# Desorption plateau under strong mean-field repulsion

## Problem

An adlayer, taken as a model of Ba on a tungsten cathode surface, is heated at a constant rate and desorbs by first-order kinetics. Mean-field repulsion lowers the barrier to $E=E_0-w\theta$ at coverage $\theta$.

Show by two independent methods that, for $w\gg kT$ and away from the ends of the desorption band,

$$E_0-w\theta\simeq E^*(T),\qquad -\frac{d\theta}{dT}\simeq\frac{E^*(T)}{wT},$$

where $E^*(T)$ is the energy desorbing at temperature $T$. Describe the band, check the result on a model layer, and state what each route assumes.

## Conventions and premises

Energies are per atom and $k$ is Boltzmann's constant; for molar energies, replace $k$ by $R$. The temperature rises as $T=T_0+\beta t$, and $\theta=1$ at $T_0$. The prefactor $\nu$ is constant, $0<w<E_0$, and there is no readsorption. The signal $s=-d\theta/dT$ obeys

$$s=\frac{\nu\theta}{\beta}\,e^{-x},\qquad x=\frac{E}{kT}=\frac{E_0-w\theta}{kT}.\tag{1}$$

The repulsion that remains and the repulsion already lost are, in units of $kT$,

$$z=\frac{w\theta}{kT},\qquad \zeta=\frac{w(1-\theta)}{kT}.$$

"Away from the band ends" means $z\gg1$ and $\zeta\gg1$. Since $z+\zeta=w/kT$, this interior region requires $w\gg kT$. The ramp starts below the band, in the sense that

$$s(T_0)<\frac{E_0-w}{wT_0}.\tag{2}$$

**The energy desorbing at $T$.** Define $E^*(T)$ as the barrier for which a layer without interactions has its desorption peak at $T$. For a constant barrier $E^*$, equation (1) gives $d\ln s/dT=E^*/kT^2-(\nu/\beta)e^{-E^*/kT}$. This vanishes when

$$x_*e^{x_*}=\frac{\nu T}{\beta},\qquad x_*=\frac{E^*}{kT}.\tag{3}$$

Thus $x_*=W(\nu T/\beta)$, with $W$ the principal branch of the Lambert function. We take the ramp slow enough that $x_*\gg1$ and $x_*\gg\ln(1+z)$.

**A lemma.** Suppose $xe^x=q\,x_*e^{x_*}$ with $q>1$. The function $xe^x$ increases for positive $x$, so $x>x_*$. Taking logarithms gives $x-x_*=\ln q-\ln(x/x_*)$, and therefore

$$0<E-E^*<kT\ln q.\tag{4}$$

## Route 1: relaxation of the signal to a quasi-steady value

The method is to find a differential equation for the signal itself and to follow its attracting solution.

**Step 1. Differentiate the rate law.** With $d\theta/dT=-s$ and $dE/dT=ws$, the logarithmic derivative of (1) is

$$\frac{d\ln s}{dT}=\lambda-\frac{s}{\theta}-\frac{ws}{kT},\qquad \lambda=\frac{E}{kT^2}=\frac{x}{T}.\tag{5}$$

The first term is the acceleration by heating. The second is the loss of adatoms, and the third is the rise of the barrier as they leave. The three terms balance at the quasi-steady signal

$$s_q=\frac{\lambda\theta}{1+z}=\frac{E}{wT}\,\frac{z}{1+z}.\tag{6}$$

Equation (5) then takes the logistic form $ds/dT=\lambda s\,(1-s/s_q)$.

**Step 2. Solve for the reciprocal.** Introduce the variable $L=\int_{T_0}^{T}\lambda\,dT'$. The logistic equation becomes linear in $1/s$:

$$\frac{d}{dL}\frac1s=-\frac1s+\frac1{s_q}.$$

Its solution is

$$\frac1s=\frac{e^{-L}}{s(T_0)}+\int_0^L\frac{e^{-(L-L')}}{s_q(L')}\,dL'.\tag{7}$$

**Step 3. Show that the initial value is forgotten.** The share of the first term of (7) in $1/s$ is $s\,e^{-L}/s(T_0)$. Integrating (5) from $T_0$ to $T$, and using $T'\le T$ in the remaining integral, gives

$$\frac{s\,e^{-L}}{s(T_0)}=\theta\exp\left(-\int_{T_0}^{T}\frac{ws}{kT'}\,dT'\right)\le\theta\,e^{-\zeta}.\tag{8}$$

For $\zeta\gg1$ this term can be dropped. Where the signal exceeds its starting value, (8) also gives $e^{-L}\ll1$, so the weights in the integral of (7) sum to $1-e^{-L}\simeq1$. Hence $1/s$ is an average of $1/s_q$ over about one unit of $L$, that is, over the preceding temperature interval $T/x$.

**Step 4. Show that $s_q$ changes little over that interval.** Let $\epsilon=d\ln s_q/dL$. To first order,

$$\frac{1}{s_q(L')}\simeq\frac{1+\epsilon\,(L-L')}{s_q(L)}.$$

The weighted mean of $L-L'$ is 1, so (7) gives $s\simeq s_q(1-\epsilon)$. To evaluate $\epsilon$, put $s=s_q$ in the derivatives of $x$ and $z$:

$$\frac{d\ln x}{dT}=\frac{ws_q}{E}-\frac1T=-\frac{1}{T(1+z)},\qquad \frac{d\ln z}{dT}=-\frac{\lambda}{1+z}-\frac1T.$$

By (6), $s_q=(k/w)\,xz/(1+z)$, so

$$\epsilon=\frac1\lambda\left(\frac{d\ln x}{dT}+\frac{1}{1+z}\frac{d\ln z}{dT}\right)=-\frac{2}{x(1+z)}-\frac{1}{(1+z)^2}.\tag{9}$$

For $z\gg1$ and $x\gg1$ we have $|\epsilon|\ll1$, which makes $s\simeq s_q$ self-consistent.

**Step 5. Find the barrier.** Equate $s_q=x\theta/[T(1+z)]$ to the rate law (1). The factor $\theta$ cancels, leaving

$$xe^x=(1+z)\,\frac{\nu T}{\beta}=(1+z)\,x_*e^{x_*}.\tag{10}$$

By the lemma (4), $E$ exceeds $E^*$ by less than $kT\ln(1+z)$, which is the small fraction $\ln(1+z)/x_*$ of $E^*$. In (6) the factor $z/(1+z)$ tends to 1 for $z\gg1$. Therefore

$$\boxed{E_0-w\theta\simeq E^*(T),\qquad -\frac{d\theta}{dT}\simeq\frac{E^*(T)}{wT}.}\tag{11}$$

## Route 2: integration over the ramp and two-sided bounds

The method is to integrate the rate law over the whole heating history and to enclose the signal between two bounds. It uses (1) to (4) and no step of Route 1. Define the ratio

$$\rho=\frac{s}{E/(wT)}=\frac{ws}{kx}.$$

The aim is to show that $\rho$ is close to 1.

**Step 1. Upper bound.** From the definition of $x$ and from (1),

$$D\equiv T\frac{dx}{dT}=\frac{w\nu}{k\beta}\,\theta e^{-x}-x=x(\rho-1).$$

By (2), $D$ is negative at $T_0$. Suppose that it reached zero for a first time. There $dx/dT=0$, so

$$\frac{dD}{dT}=\frac{w\nu}{k\beta}\,e^{-x}\,\frac{d\theta}{dT}<0.$$

A function that reaches zero from below cannot have a negative slope there. Hence $D$ stays negative:

$$\rho<1,\qquad x(T')\ge x(T)\quad\text{for }T'\le T.\tag{12}$$

**Step 2. Integrate the rate law.** Fix the final temperature $T$, and let primes denote values at an earlier temperature $T'$. Introduce the exponential integral

$$J(z)=\int_z^\infty\frac{e^{-u}}{u}\,du.$$

Using (1) and $w\theta'=E_0-E'$, we find

$$\frac{d}{dT'}J\!\left(\frac{w\theta'}{kT}\right)=\frac{s'}{\theta'}\,e^{-w\theta'/kT}=\frac{\nu}{\beta}\,e^{-E_0/kT}\exp\left[-x'\left(1-\frac{T'}{T}\right)\right].$$

The argument of $J$ runs from $w/kT=z+\zeta$ at $T_0$ to $z$ at $T$. Integration gives

$$J(z)-J(z+\zeta)=\frac{\nu\tau}{\beta}\,e^{-E_0/kT},\qquad \tau=\int_{T_0}^{T}\exp\left[-x'\left(1-\frac{T'}{T}\right)\right]dT'.\tag{13}$$

The whole heating history is contained in the temperature interval $\tau$. Since $E_0/kT=x+z$, the right-hand side of (13) equals $s\tau e^{-z}/\theta$. Also $s/\theta=\rho x/(zT)$. Equation (13) therefore becomes

$$\rho\,\frac{x\tau}{T}=ze^z\left[J(z)-J(z+\zeta)\right].\tag{14}$$

**Step 3. Bound the history.** By (12), $x'\ge x$ throughout the integral for $\tau$, so

$$\tau\le\int_{T_0}^{T}e^{-x(1-T'/T)}\,dT'<\frac{T}{x}.\tag{15}$$

It follows that $\rho$ is larger than the right-hand side of (14).

**Step 4. Bound the exponential integrals.** Shifting the integration variable gives

$$ze^zJ(z)=\int_0^\infty\frac{e^{-u}}{1+u/z}\,du.$$

The function $1/(1+u/z)$ is convex, and the mean of $u$ under the weight $e^{-u}$ is 1. Jensen's inequality then gives $ze^zJ(z)>z/(1+z)$.

The same integral is less than 1, so $J(z)<e^{-z}/z$ for every positive argument. Applied at $z+\zeta$, this gives

$$ze^zJ(z+\zeta)<\frac{z}{z+\zeta}\,e^{-\zeta}=\theta e^{-\zeta}.$$

**Step 5. Combine the bounds.** Equations (12), (14) and (15), with Step 4, give for every $T>T_0$

$$\frac{z}{1+z}-\theta e^{-\zeta}<\rho<1.\tag{16}$$

The term $\theta e^{-\zeta}$ marks the low-temperature end of the band, and the factor $z/(1+z)$ marks the high-temperature end. For $z\gg1$ and $\zeta\gg1$ the bounds close on $\rho=1$, so $s\simeq E/(wT)$.

**Step 6. Find the barrier.** Inserting $s=\rho kx/w$ in (1) gives

$$xe^x=\frac{z}{\rho}\,\frac{\nu T}{\beta}=\frac{z}{\rho}\,x_*e^{x_*}.$$

The lemma (4) yields $0<E-E^*<kT\ln(z/\rho)$. With $\rho\simeq1$ and $\ln z\ll x_*$, this difference is a small fraction of $E^*$. Hence $E_0-w\theta\simeq E^*(T)$ and $s\simeq E^*(T)/(wT)$, which is again (11).

## Shape of the band

**Height.** By (11) the signal is $kx_*/w$. Differentiating (3) gives

$$\frac{d\ln x_*}{d\ln T}=\frac{1}{1+x_*}\ll1,$$

so this height is nearly independent of temperature. The finer expression (6) has the logarithmic slope $d\ln s_q/d\ln T=x\epsilon$, a gentle fall. Its magnitude is smaller by the factor $|\epsilon|$ than the slope $x$ that (5) gives on the rising flank, where $s\ll s_q$.

**Width.** Define nominal ends $T_a$ and $T_b$ by $E^*(T_a)=E_0-w$ and $E^*(T_b)=E_0$. As $x_*$ is nearly constant,

$$T_b-T_a\simeq\frac{w}{kx_*}.$$

Height times width is then 1, the whole initial layer.

**Comparison with a peak.** A layer with $w=0$ and barrier $E_0$ has its peak at $T_b$. For $x_*\gg1$ the rate integral is dominated by its upper end, so at the peak

$$-\ln\theta=\frac{\nu}{\beta}\int_{T_0}^{T_b}e^{-E_0/kT'}\,dT'\simeq\frac{\nu T_b}{\beta x_*}\,e^{-x_*}=1.$$

By (1) and (3), the peak height is then about $x_*/(eT_b)$. The plateau reaches the fraction $e\,kT_b/w$ of this height. For $w\gg kT_b$ the trace is thus a low, broad, nearly flat band instead of a peak.

## Check on a model layer

Take the assumed parameters $E_0$ = 4.5 eV, $w$ = 2.5 eV and $\nu$ = 10¹³ s⁻¹, with a ramp of 10 K/s from $T_0$ = 600 K. These values satisfy (2). All numbers below belong to this model.

The nominal ends are $T_a$ = 753 K and $T_b$ = 1653 K. Between them $E^*/(wT)$ changes by 2.5 %, and the area under it is 0.970. The estimated ratio of plateau height to peak height is 0.15.

In the table, "numerical" means that (1) is integrated from $T_0$ by the trapezoidal rule in steps of 25 K. The Route 1 entries come from solving (10) for $\theta$ and inserting it in (6). The bound (16) is evaluated at the numerical coverage.

The plateau $E^*/(wT)$ is compared in the figure with the numerical signal, computed up to 1300 K, and with $s_q$ of Route 1 (with $\theta$ kept between 0 and 1), for $E_0$ = 4.5 eV, $w$ = 2.5 eV and a ramp of 10 K/s. The numerical signal rises steeply, reaches the plateau near $T_a$, and then follows the gentle fall of $s_q$. Toward $T_b$ the condition $z\gg1$ fails, and $s_q$ drops well below the plateau.

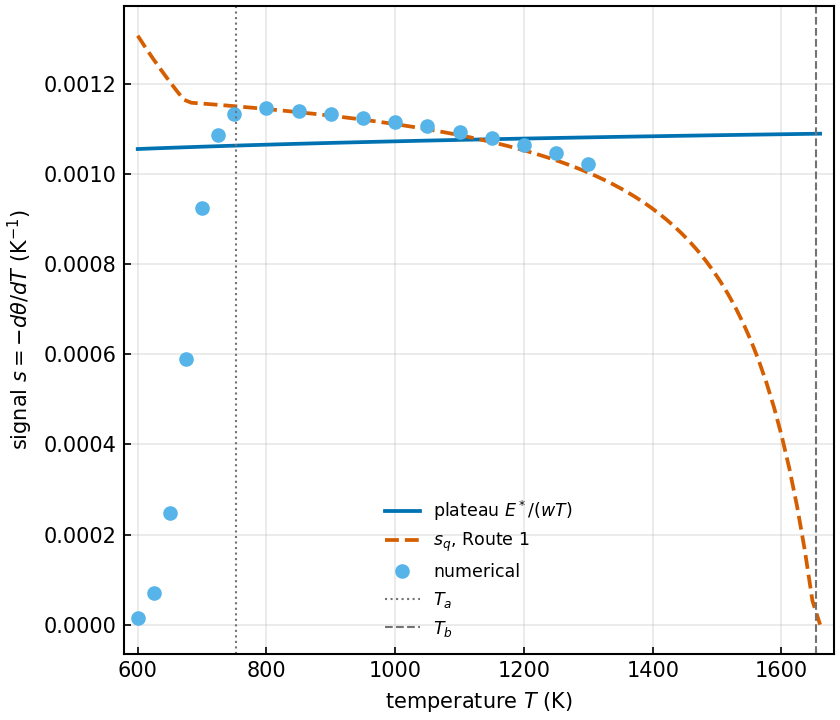

| Quantity | 900 K | 1100 K | 1300 K |
|---|---|---|---|
| $x_*$ | 31.0 | 31.2 | 31.4 |
| $z$, numerical | 23.9 | 13.7 | 6.84 |
| $\zeta$, numerical | 8.33 | 12.7 | 15.5 |
| $E/E^*$, numerical | 1.10 | 1.08 | 1.06 |
| $\theta$, numerical | 0.742 | 0.519 | 0.306 |
| $\theta$, Route 1 | 0.742 | 0.518 | 0.306 |
| $(E_0-E^*)/w$ | 0.838 | 0.617 | 0.395 |
| $s$ in K⁻¹, numerical | 0.00113 | 0.00109 | 0.00102 |
| $s_q$ in K⁻¹, Route 1 | 0.00113 | 0.00109 | 0.00100 |
| $E^*/(wT)$ in K⁻¹ | 0.00107 | 0.00108 | 0.00108 |
| $\rho$, numerical | 0.963 | 0.939 | 0.889 |
| Lower bound (16), Route 2 | 0.960 | 0.932 | 0.872 |

At all three temperatures the signal differs from $E^*/(wT)$ by less than a tenth, and $\rho$ lies within the bounds (16). The coverage lies below $(E_0-E^*)/w$ by less than $(kT/w)\ln(1+z)$, in agreement with (4) and (10). At 1100 K the drift parameter (9) is $\epsilon$ = −0.0087.

## What each route assumes

**Both routes** rest on the following premises.

- Desorption is first order with a constant prefactor, and there is no readsorption or other loss of adatoms.
- All adatoms share one barrier, which is linear in the mean coverage and positive throughout.
- The temperature rises linearly, and the layer is full at the start.
- The point considered lies in the interior of the band, $z\gg1$ and $\zeta\gg1$, which requires $w\gg kT$.
- The condition $x_*\gg\ln(1+z)$ holds. It allows $E$ to be replaced by $E^*$.

**Route 1** assumes in addition that the signal has risen above its starting value and that $s_q$ varies slowly over the interval $T/x$. The second premise is checked self-consistently through (9), with the derivatives evaluated on $s=s_q$. The route gives an asymptotic estimate, together with the correction factor $z/(1+z)$ and the next correction $1-\epsilon$.

**Route 2** assumes in addition the starting condition (2), from which the steady fall of $x$ follows. It makes no assumption of slow variation, and (16) needs no large parameter. The conditions $z\gg1$ and $\zeta\gg1$ enter afterwards, to close the bounds. The route proves that $\rho$ lies in a window of width $1/(1+z)+\theta e^{-\zeta}$ below 1, without fixing its position inside that window.